Question: Where do the 3/2 and the −1/2 in the RPA pairing vertex of the Hubbard model come from?

I am trying to derive the Berk–Schrieffer vertices, Vs = U + (3/2)U²χs − (1/2)U²χc for singlet pairs and Vt = −(1/2)U²χs − (1/2)U²χc for triplet pairs. How do these coefficients and signs follow from bubbles and ladders? Does a peak of χs at Q = (π,π) by itself imply d(x²−y²) pairing? I would like to see numbers for a model of electron-doped Nd₂₋ₓCeₓCuO₄.

Answer

The 3/2 is 1/2 from the bubbles plus 1 from the ladders, and the ladder term changes sign for triplet pairs. A sharp peak at Q makes the singlet gap change sign between k and k+Q. If the Fermi surface has hot spots, that is, points joined by Q, and the gap does not vanish there, this leaves two symmetry classes, and the shape of the peak decides between them.

1. Premises

Take a periodic square lattice of N sites, with lattice constant, ħ and Boltzmann's constant set to 1:

H = Σ ξ(k) c†(kσ)c(kσ) + U Σᵢ nᵢ↑ nᵢ↓, with U > 0,

ξ(k) = −2t(cos kx + cos ky) − 4t′ cos kx cos ky − μ.

The first sum runs over momenta k and spins σ. The results hold under four premises.

(a) The normal state is uniform and paramagnetic. The Hartree shift is absorbed in μ, and no other self-energy is kept.

(b) The pairing vertex consists of the bare U, chains of particle-hole bubbles, and particle-hole ladders. This defines the RPA. Repeated scattering of the pair itself is left out of the vertex, because the gap equation generates it.

(c) The vertex is taken at zero frequency transfer for all band states, and pairing is treated in mean-field theory.

(d) Uχ₀(q) < 1 at every q, with χ₀ defined next, so that the series converge.

2. Susceptibilities

A weak static potential φ of wave vector q, acting on one spin species, mixes the states k and k+q. First-order perturbation theory gives the induced density δn = −χ₀φ, with

χ₀(q) = (1/N) Σₖ [f(ξ(k)) − f(ξ(k+q))] / [ξ(k+q) − ξ(k)].  (1)

Here f is the Fermi function at temperature T, and a term with equal energies means −df/dξ. This χ₀ is per spin. It is even in q, and it is positive because f decreases.

With the interaction on, each species also feels U times the induced density of the other:

δn↑ = −χ₀(φ↑ + Uδn↓), δn↓ = −χ₀(φ↓ + Uδn↑).

Subtracting and adding gives δn↑ − δn↓ = −χs(φ↑ − φ↓) and δn↑ + δn↓ = −χc(φ↑ + φ↓), where

χs = χ₀/(1 − Uχ₀), χc = χ₀/(1 + Uχ₀).  (2)

Iterating the same equations gives the rule for a chain: each interaction line contributes its coupling, and each loop contributes −χ₀.

3. Bubbles and ladders

Define the vertex Γ for the scattering (k′↑, −k′↓) → (k↑, −k↓) by

H(pair) = (1/N) Σₖ Σₖ′ Γ(k,k′) c†(k↑)c†(−k↓)c(−k′↓)c(k′↑).  (3)

Bubbles. Each electron keeps its spin, and the chain carries momentum k−k′. Since U couples opposite spins, the spin alternates from loop to loop, so a chain joining an ↑ electron to a ↓ electron has an even number of loops. Bringing c†(k↑)c(k′↑)c†(−k↓)c(−k′↓) into the order of (3) takes two exchanges and gives no sign. The sum is

U + U³χ₀² + U⁵χ₀⁴ + … = U/(1 − U²χ₀²) = U + (U²/2)(χs − χc),  (4)

where the last step uses χs − χc = 2Uχ₀²/(1 − U²χ₀²).

Ladders. On one site, with S⁺ = c†↑c↓ and S⁻ = c†↓c↑, the anticommutation rules give

U n↑n↓ = U n↑ − U S⁺S⁻.

The coupling in the spin-flip channel is therefore −U. The spin-flip loop is again −χ₀, because the two spins have the same band. A chain with m loops, which is a ladder with m+1 rungs, contributes (−U)(Uχ₀)ᵐ.

This chain multiplies c†(k↑)c(−k′↓)c†(−k↓)c(k′↑), so it carries momentum k+k′. Reordering into the form (3) takes one exchange, which reverses the sign. The term m = 0 is the bare U, already counted in (4). The remaining terms give

U²χ₀ + U³χ₀² + … = U²χs.  (5)

Adding (4) and (5),

Γ(k,k′) = U + (U²/2)[χs(k−k′) − χc(k−k′)] + U²χs(k+k′).  (6)

4. Singlet and triplet

Decouple (3) with the gap Δ(k) = −(1/N) Σₖ′ Γ(k,k′)⟨c(−k′↓)c(k′↑)⟩. Each pair (k↑, −k↓) becomes a two-level problem with energies ±E, where E² = ξ² + |Δ|², and its thermal average is ⟨c(−k↓)c(k↑)⟩ = Δ tanh(E/2T)/(2E). Linearising in Δ and inserting an eigenvalue λ gives

λΔ(k) = −(1/N) Σₖ′ Γ(k,k′) w(k′) Δ(k′),  (7)

with w = tanh(ξ/2T)/(2ξ) > 0. Written for √w Δ, this is a real symmetric eigenvalue problem. Pairing sets in where the largest λ reaches 1.

Since Γ(−k,−k′) = Γ(k,k′), the solutions can be chosen even or odd in k. By Fermi antisymmetry the even ones are singlets and the odd ones triplets.

Now substitute k′ → −k′ in the last term of (6), inside the sum (7). It becomes +U²χs(k−k′) for an even gap and −U²χs(k−k′) for an odd gap. For an odd gap the constant U also sums to zero. Thus Γ can be replaced by a function of q = k−k′:

Vs(q) = U + (3/2)U²χs(q) − (1/2)U²χc(q),

Vt(q) = −(1/2)U²χs(q) − (1/2)U²χc(q).  (8)

The spin coefficients are 1/2 + 1 and 1/2 − 1.

The singlet and triplet vertices move apart as Uχ₀ grows, Vs becoming more positive and Vt more negative. The plot shows both in units of U, together with the bubble sum (4) and the ladder sum (5) at the same χ₀: Vs is (4) plus (5), while Vt is (4) minus (5), less the bare U. As Uχ₀ approaches 1, the ladder sum tends to twice the bubble sum, so Vs/Vt tends to −3.

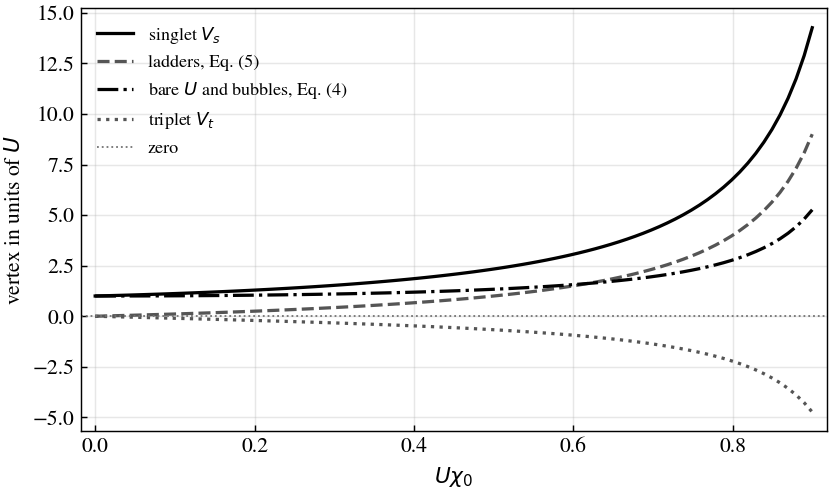

As a check, two parallel spins are joined by chains with an odd number of loops. These sum to −U²χ₀/(1 − U²χ₀²) = −(U²/2)(χs + χc) = Vt, as spin-rotation symmetry requires.

The summation needed a spin-independent loop that is an even function of the transfer alone. So (8) keeps its form when k and q include Matsubara frequencies and the loop is built from dressed propagators. That form is the fluctuation-exchange (FLEX) pairing vertex.

5. What a sharp peak implies

Because χs > χc > 0, Vs is positive at every q. A gap of one sign would give the two sides of (7) opposite signs for λ > 0, so the singlet gap must change sign. Also,

dVs/dχ₀ = (U²/2)[3/(1 − Uχ₀)² − 1/(1 + Uχ₀)²] > 0,

so Vs peaks where χ₀ does.

Let the peak lie at Q = (π,π), and keep its sharp limit alone: Vs = AN at q = Q and zero elsewhere, with A > 0. Since 2Q is a reciprocal lattice vector, (7) splits into pairs:

λΔ(k) = −A w(k+Q)Δ(k+Q), λΔ(k+Q) = −A w(k)Δ(k).

The solution with positive λ is

λ = A√[w(k)w(k+Q)], Δ(k+Q)/Δ(k) = −√[w(k)/w(k+Q)].  (9)

The signs are opposite, and the magnitudes are equal where the two weights are equal. Suppose the Fermi surface has hot spots, where ξ(k) = ξ(k+Q) = 0. The weight w is largest at ξ = 0, so λ is largest at these points. There Δ(k+Q) = −Δ(k).

From ξ(k) − ξ(k+Q) = −4t(cos kx + cos ky), the hot spots satisfy cos ky = −cos kx and cos²kx = μ/(4t′). For 0 < μ/(4t′) < 1 an infinite lattice has eight of them, the symmetry images of a point k = (a, π−a).

At that point k+Q equals −(ky,kx) up to a reciprocal lattice vector. For an even gap the sign change therefore reads

Δ(ky,kx) = −Δ(kx,ky).

The square lattice has four even symmetry classes: s, d(xy), d(x²−y²) and g. The first two are even under this diagonal reflection and the last two are odd, so a gap that obeys this relation and is nonzero at the hot spots belongs to d(x²−y²) or g. Their simplest members are γd = cos kx − cos ky and γd sin kx sin ky. A sharp peak gives both classes the same λ.

6. What a broad peak implies

In the opposite limit, keep the on-site and nearest-neighbour Fourier components of Vs:

Vs(q) = V₀ + 2V₁(cos qx + cos qy).

Here V₀ > 0 is the zone average of Vs, and V₁ = (1/N) Σ Vs(q) cos qx is negative when this form peaks at Q. With γs = cos kx + cos ky, the addition theorem gives

2[cos(kx−kx′) + cos(ky−ky′)] = γd(k)γd(k′) + γs(k)γs(k′) + 2 sin kx sin kx′ + 2 sin ky sin ky′.

The sine terms drop out for an even gap. There is no g or d(xy) term, so those classes have λ = 0. Inserting Δ ∝ γd in (7) gives

λ(d) = −V₁ (1/N) Σₖ w γd².  (10)

The function γs also changes sign under k → k+Q. The repulsion V₀ cannot raise its eigenvalue, so λ(s) ≤ −V₁ (1/N) Σₖ w γs².

Since γd² − γs² = −4 cos kx cos ky, the leading singlet is d(x²−y²) if Σₖ w cos kx cos ky < 0. This is a condition on the band: the weight w must lie mainly where the two cosines have opposite signs, as they do at the hot spots.

7. Numerical illustration

Model one CuO₂ plane of Nd₂₋ₓCeₓCuO₄ at x = 0.15 by this single band, assuming 1 + x electrons per site. Assume also t′ = −0.25 t, U = 2.4 t, T = 0.2 t and an 8 × 8 lattice. The results belong to this model, not to the compound.

The filling fixes μ = −0.157 t. Evaluating (1) at all 64 wave vectors gives a maximum at Q, where Uχ₀(Q) = 0.892, so premise (d) holds. Equations (1) and (8) give:

At q = 0: χ₀ = 0.230/t, Vs = 6.42 t, Vt = −1.91 t.

At q = Q: χ₀ = 0.372/t, Vs = 31.6 t, Vt = −10.5 t.

The nearest-neighbour component is V₁ = −1.13 t, for which (10) gives λ(d) = 0.80. Diagonalising (7) with the full q dependence of (8) gives the largest eigenvalue in each class:

d(x²−y²) singlet: 0.82
g singlet: 0.38
s singlet: 0.26
d(xy) singlet: 0.14
p triplet: 0.17

In the leading solution, Δ(k+Q)/Δ(k) = −1.20 at k = (π, π/4), so the sign reverses while the magnitudes differ. The leading channel of the model is d(x²−y²), and since its eigenvalue is below 1, the normal state is still stable against pairing at this temperature.